# Recursion with the reduced resolvent and the third-order state

## 1. Conventions and result

**Hamiltonian.** $H(\lambda)=H_0+\lambda V$ acts on a finite-dimensional space. $H_0$ and $V$ are Hermitian and $\lambda$ is a number. The orthonormal eigenstates of $H_0$ are $|m\rangle$, with $H_0|m\rangle=\varepsilon_m|m\rangle$. The reference state is $|0\rangle$, and $\varepsilon_0$ is non-degenerate.

**Branch.** $\varepsilon_0$ is a simple root of the characteristic polynomial of $H_0$. By the implicit function theorem it continues to an eigenvalue $E(\lambda)$ that is analytic near $\lambda=0$. The spectral projector $P(\lambda)$ of this eigenvalue is a contour integral of the resolvent, so it is analytic too, and $P(0)=|0\rangle\langle0|$. Hence $\langle0|P(\lambda)|0\rangle\neq0$ near $\lambda=0$, and

$$|\psi(\lambda)\rangle=\frac{P(\lambda)|0\rangle}{\langle0|P(\lambda)|0\rangle}$$

is an analytic eigenvector with intermediate normalisation $\langle0|\psi(\lambda)\rangle=1$.

**Coefficients.**

$$E(\lambda)=\varepsilon_0+\sum_{n\ge1}\lambda^nE_n,\qquad |\psi(\lambda)\rangle=\sum_{n\ge0}\lambda^n|\psi_n\rangle .$$

Here $|\psi_0\rangle=|0\rangle$. The normalisation gives $\langle0|\psi_n\rangle=0$ for $n\ge1$.

**Operators.**

$$Q=1-|0\rangle\langle0|,\qquad R=\sum_{m\neq0}\frac{|m\rangle\langle m|}{\varepsilon_0-\varepsilon_m},\qquad W=V-E_1 .$$

$R$ is the reduced resolvent. It obeys $R|0\rangle=0$ and $R(\varepsilon_0-H_0)=Q$.

**Result.** For $n\ge1$, with an empty sum equal to zero,

$$E_n=\langle0|V|\psi_{n-1}\rangle,\qquad |\psi_n\rangle=R\Big[W|\psi_{n-1}\rangle-\sum_{k=2}^{n-1}E_k|\psi_{n-k}\rangle\Big].$$

In particular

$$|\psi_3\rangle=RWRWRV|0\rangle-E_2R^2V|0\rangle .$$

## 2. Setting: quartic oscillator in the number basis

Energies are in units of $\hbar\omega$:

$$H_0=a^\dagger a+\tfrac12,\qquad V=q^4,\qquad q=\frac{a+a^\dagger}{\sqrt2},\qquad \varepsilon_m=m+\tfrac12 .$$

**Matrix elements.** From the ladder operators,

$$q^2|m\rangle=\tfrac12\Big[\sqrt{(m+1)(m+2)}\,|m+2\rangle+(2m+1)|m\rangle+\sqrt{m(m-1)}\,|m-2\rangle\Big].$$

Applying $q^2$ twice gives

$$\langle m|V|m\rangle=\tfrac34(2m^2+2m+1),$$

$$\langle m+2|V|m\rangle=\tfrac12(2m+3)\sqrt{(m+1)(m+2)},$$

$$\langle m+4|V|m\rangle=\tfrac14\sqrt{(m+1)(m+2)(m+3)(m+4)} .$$

The transposed elements are equal, and all others vanish.

**Truncation.** Keep the levels $m=0,\dots,12$, with the matrix elements above. $V$ raises $m$ by at most 4, while $R$ and $H_0$ are diagonal. By the recursion, $|\psi_n\rangle$ therefore contains levels $m\le4n$. Forming $|\psi_1\rangle,|\psi_2\rangle,|\psi_3\rangle$ never reaches beyond $m=12$, so a larger basis leaves them unchanged. The same holds for $E_1,\dots,E_4$. Since $V$ changes $m$ by even numbers, the odd levels decouple from $|0\rangle$.

## 3. Derivation A: matching powers in the eigenvalue equation

**Step 1: order $n$.** Insert both series into $H(\lambda)|\psi(\lambda)\rangle=E(\lambda)|\psi(\lambda)\rangle$. The coefficient of $\lambda^n$, $n\ge1$, is

$$H_0|\psi_n\rangle+V|\psi_{n-1}\rangle=\varepsilon_0|\psi_n\rangle+\sum_{k=1}^{n}E_k|\psi_{n-k}\rangle .$$

Rearranged,

$$(\varepsilon_0-H_0)|\psi_n\rangle=V|\psi_{n-1}\rangle-\sum_{k=1}^{n}E_k|\psi_{n-k}\rangle. \tag{A}$$

**Step 2: energy.** Multiply (A) by $\langle0|$. The left side vanishes because $\langle0|H_0=\varepsilon_0\langle0|$. In the sum, $\langle0|\psi_{n-k}\rangle$ is 1 for $k=n$ and 0 for $k<n$. Hence

$$E_n=\langle0|V|\psi_{n-1}\rangle .$$

**Step 3: state.** Multiply (A) by $R$. On the left, $R(\varepsilon_0-H_0)|\psi_n\rangle=Q|\psi_n\rangle=|\psi_n\rangle$. On the right, the term $k=n$ gives $E_nR|0\rangle=0$. Thus

$$|\psi_n\rangle=R\Big[V|\psi_{n-1}\rangle-\sum_{k=1}^{n-1}E_k|\psi_{n-k}\rangle\Big].$$

For $n\ge2$ the term $k=1$ combines with $V$ into $W|\psi_{n-1}\rangle$. For $n=1$ the sum is empty, and $RV|0\rangle=RW|0\rangle$ because $R|0\rangle=0$. This is the stated recursion.

**Step 4: three iterations.**

$$|\psi_1\rangle=RV|0\rangle,$$

$$|\psi_2\rangle=RW|\psi_1\rangle=RWRV|0\rangle,$$

$$|\psi_3\rangle=R\big[W|\psi_2\rangle-E_2|\psi_1\rangle\big]=RWRWRV|0\rangle-E_2R^2V|0\rangle .$$

## 4. Derivation B: projection in imaginary time

Here $\varepsilon_0$ is the lowest level, with gap $\Delta=\min_{m\ne0}(\varepsilon_m-\varepsilon_0)>0$. The perturbed state is obtained as the long-time limit of a flow, and the recursion follows from the flow's integral equation. No series is inserted into the eigenvalue equation.

**Step 1: the flow.** For $\tau\ge0$ define

$$g(\tau,\lambda)=\langle0|e^{-\tau H(\lambda)}|0\rangle,\qquad |\phi(\tau,\lambda)\rangle=\frac{e^{-\tau H(\lambda)}|0\rangle}{g(\tau,\lambda)} .$$

Then $\langle0|\phi\rangle=1$. At $\lambda=0$, $|\phi\rangle=|0\rangle$ for every $\tau$. At each fixed $\tau$, $g(\tau,0)\neq0$, so $|\phi\rangle$ has a Taylor series $\sum_n\lambda^n|\phi_n(\tau)\rangle$.

**Step 2: the limit, coefficient by coefficient.** Let $\lambda$ be complex with $|\lambda|\le r$. By continuity of the eigenvalues, a sufficiently small $r$ allows the following choices:

- a fixed contour $\Gamma$ that encloses all eigenvalues except $E(\lambda)$;
- a $\delta>0$ with $\mathrm{Re}\,[z-E(\lambda)]\ge\delta$ on $\Gamma$;
- $|\langle0|P(\lambda)|0\rangle|\ge\tfrac12$.

The functional calculus gives

$$e^{-\tau(H-E)}=P+K(\tau),\qquad K(\tau)=\frac1{2\pi i}\oint_\Gamma e^{-\tau(z-E)}(z-H)^{-1}dz .$$

On the disc, $\|K\|$ and $\|\partial_\tau K\|$ are bounded by a constant times $e^{-\delta\tau}$. Therefore, uniformly in $|\lambda|\le r$,

$$|\phi(\tau,\lambda)\rangle\to\frac{P|0\rangle}{\langle0|P|0\rangle}=|\psi(\lambda)\rangle,\qquad -\partial_\tau\ln g(\tau,\lambda)\to E(\lambda).$$

Cauchy's formula for Taylor coefficients carries uniform convergence over to each order, so $|\phi_n(\tau)\rangle\to|\psi_n\rangle$.

**Step 3: energy.** Differentiating $g$ gives

$$-\partial_\tau\ln g=\langle0|H|\phi\rangle=\varepsilon_0+\lambda\langle0|V|\phi\rangle .$$

Its coefficient of order $n\ge1$ is $\eta_n(\tau)=\langle0|V|\phi_{n-1}(\tau)\rangle$. By Step 2 it tends both to $E_n$ and to $\langle0|V|\psi_{n-1}\rangle$. Hence $E_n=\langle0|V|\psi_{n-1}\rangle$.

**Step 4: equation of motion.** Differentiating the quotient in Step 1,

$$\partial_\tau|\phi\rangle=-H|\phi\rangle+\langle0|H|\phi\rangle|\phi\rangle .$$

At order $n\ge1$,

$$\partial_\tau|\phi_n\rangle=-(H_0-\varepsilon_0)|\phi_n\rangle-V|\phi_{n-1}\rangle+\sum_{k=1}^{n}\eta_k|\phi_{n-k}\rangle .$$

The initial condition is $|\phi_n(0)\rangle=0$, and $Q|\phi_n\rangle=|\phi_n\rangle$. Apply $Q$; the term $k=n$ is proportional to $|0\rangle$ and drops out. With

$$|S_n(\tau)\rangle=V|\phi_{n-1}(\tau)\rangle-\sum_{k=1}^{n-1}\eta_k(\tau)|\phi_{n-k}(\tau)\rangle,$$

the linear equation integrates to

$$|\phi_n(\tau)\rangle=-\int_0^\tau e^{-u(H_0-\varepsilon_0)}Q\,|S_n(\tau-u)\rangle\,du .$$

**Step 5: long times.** $|S_n(\tau)\rangle$ is continuous and, by Steps 2 and 3, convergent, so it is bounded. The kernel has norm at most $e^{-\Delta u}$. Dominated convergence permits the limit under the integral:

$$|\psi_n\rangle=-\Big[\int_0^\infty e^{-u(H_0-\varepsilon_0)}Q\,du\Big]|S_n(\infty)\rangle .$$

On $|m\rangle$ with $m\neq0$, the bracket equals $1/(\varepsilon_m-\varepsilon_0)$. With the minus sign it is $R$:

$$|\psi_n\rangle=R\Big[V|\psi_{n-1}\rangle-\sum_{k=1}^{n-1}E_k|\psi_{n-k}\rangle\Big].$$

**Step 6: third order.** Since $\eta_1=\langle0|V|0\rangle=E_1$ at all times, the source at third order is

$$|S_3(\tau)\rangle=W|\phi_2(\tau)\rangle-\eta_2(\tau)|\phi_1(\tau)\rangle .$$

Its limit is $W|\psi_2\rangle-E_2|\psi_1\rangle$. The same formula at $n=1$ and $n=2$ gives $|\psi_1\rangle=RV|0\rangle$ and $|\psi_2\rangle=RWRV|0\rangle$. Therefore

$$|\psi_3\rangle=RWRWRV|0\rangle-E_2R^2V|0\rangle .$$

The second term is $-R$ applied to $E_2|\psi_1\rangle$, the long-time limit of $\eta_2|\phi_1\rangle$.

## 5. The quartic oscillator through third order

For the ground state, $E_1=\tfrac34$ and $R|m\rangle=-|m\rangle/m$ for $m\ge1$. The diagonal of $W$ is $\tfrac32m(m+1)$.

**First-order state, second-order energy.** From $V|0\rangle=\tfrac34|0\rangle+\tfrac{3\sqrt2}{2}|2\rangle+\tfrac{\sqrt6}{2}|4\rangle$,

$$|\psi_1\rangle=-\tfrac{3\sqrt2}{4}|2\rangle-\tfrac{\sqrt6}{8}|4\rangle,\qquad E_2=-\tfrac94-\tfrac38=-\tfrac{21}{8}.$$

**Amplitudes.** Write $|\psi_n\rangle=\sum_m c^{(n)}_m|m\rangle$. The recursion gives:

| $m$ | $c^{(1)}_m$ | $c^{(2)}_m$ | $c^{(3)}_m$ |
|---|---|---|---|
| 2 | −1.0607 | 6.6291 | −67.485 |
| 4 | −0.30619 | 5.5114 | −80.125 |
| 6 | 0 | 2.3758 | −61.527 |
| 8 | 0 | 0.39218 | −29.022 |
| 10 | 0 | 0 | −7.7512 |
| 12 | 0 | 0 | −0.89055 |

**One entry in detail.** For $m=2$,

$$c^{(3)}_2=-\tfrac12\Big[W_{22}c^{(2)}_2+V_{24}c^{(2)}_4+V_{26}c^{(2)}_6-E_2c^{(1)}_2\Big].$$

The chain $RWRWRV|0\rangle$ contributes −68.877. The term $-E_2R^2V|0\rangle$ contributes 1.3921. The two have opposite signs: $E_2<0$, and $R^2V|0\rangle$ has a positive amplitude on $|2\rangle$.

**Energies.** Since $V$ and $R$ are Hermitian and $|\psi_1\rangle=RV|0\rangle$,

$$E_3=\langle0|V|\psi_2\rangle=\langle\psi_1|W|\psi_1\rangle,$$

$$E_4=\langle0|V|\psi_3\rangle=\langle\psi_1|WRW|\psi_1\rangle-E_2\langle\psi_1|\psi_1\rangle .$$

The values are $E_3=$ 20.8125 and $E_4=$ −241.289.

## 6. A model impurity

Take a model hydrogen impurity in a semiconductor, moving along one axis in

$$U(x)=\tfrac12M\omega^2x^2+\beta x^4 .$$

The mass is $M=$ 1.008 amu. The assumed quantum is $\hbar\omega=$ 200 meV, and the assumed quartic coefficient is $\beta=$ 5 eV/Å⁴. With $x=\ell q$ and $\ell^2=\hbar/(M\omega)$, the Hamiltonian divided by $\hbar\omega$ is $H_0+\lambda q^4$, where

$$\lambda=\frac{\beta\ell^4}{\hbar\omega}=\frac{\beta\hbar^2}{M^2\omega^2\,\hbar\omega}.$$

This gives $\lambda=$ 0.01075. The amplitude on $|2\rangle$, with $\langle0|\psi\rangle=1$, is compared with direct diagonalisation of the truncated matrix:

| Amplitude on level 2 | Value |
|---|---|
| through order 1 | −0.011400 |
| through order 2 | −0.010635 |
| through order 3 | −0.010718 |
| diagonalisation | −0.010708 |

Each added order reduces the deviation from the diagonalised value. The third-order state also fixes the energy through fourth order:

$$E\simeq\hbar\omega\big(\tfrac12+\lambda E_1+\lambda^2E_2+\lambda^3E_3+\lambda^4E_4\big).$$

The sum is 101.556 meV, and diagonalisation gives 101.556 meV. These numbers belong to the model with its assumed $\hbar\omega$ and $\beta$.

The partial sums for the amplitude on $|2\rangle$ fan out as $\beta$ grows, with the first- and third-order sums below the diagonalised value and the second-order sum above it. The curves show this amplitude against $\beta$, with $\langle0|\psi\rangle=1$, at fixed $M=$ 1.008 amu and $\hbar\omega=$ 200 meV; the diagonalisation uses the same truncated matrix.

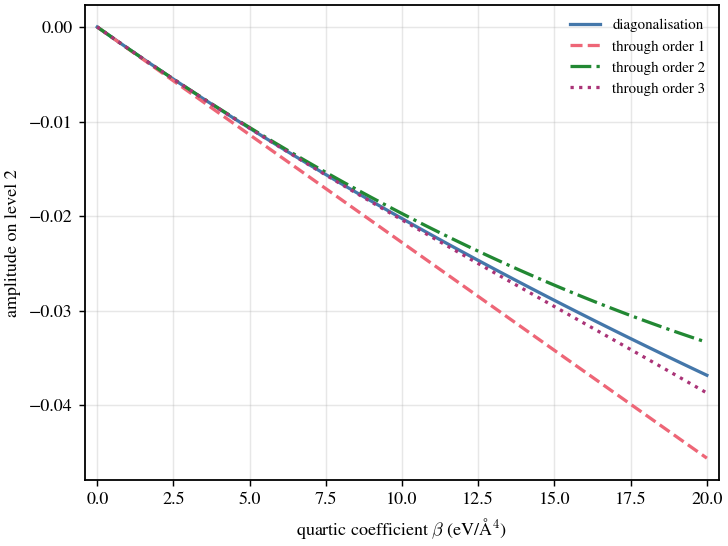

## 7. What each route assumes

**Both routes**

- $\varepsilon_0$ is non-degenerate, so $R$ has finite denominators.
- $\langle0|\psi\rangle=1$. This removes $|0\rangle$ from every correction.
- The space is finite-dimensional. This supplies the analytic branch and hence the Taylor coefficients.

**Derivation A**

- It uses the eigenvalue equation order by order.
- It puts no condition on the position of $\varepsilon_0$ in the spectrum. The reference may be an excited level, with $|0\rangle$ then denoting that level.
- Its algebra needs no convergence. If the two series are taken as formal power series that satisfy the eigenvalue equation, Steps 1 to 4 are unchanged. In this sense the coefficients also belong to the untruncated quartic oscillator, where each $|\psi_n\rangle$ is a finite sum of number states.

**Derivation B**

- It requires $\varepsilon_0$ to be the lowest level. For a level $m$ below the reference, $e^{-u(\varepsilon_m-\varepsilon_0)}$ grows with $u$ and the integral in Step 5 diverges.
- It requires the long-time limit to hold uniformly on a complex disc around $\lambda=0$. The finite dimension and the gap provide this.
- It obtains $E_n$ from the decay rate of $\langle0|e^{-\tau H}|0\rangle$, and $R$ as a time integral of the unperturbed propagator.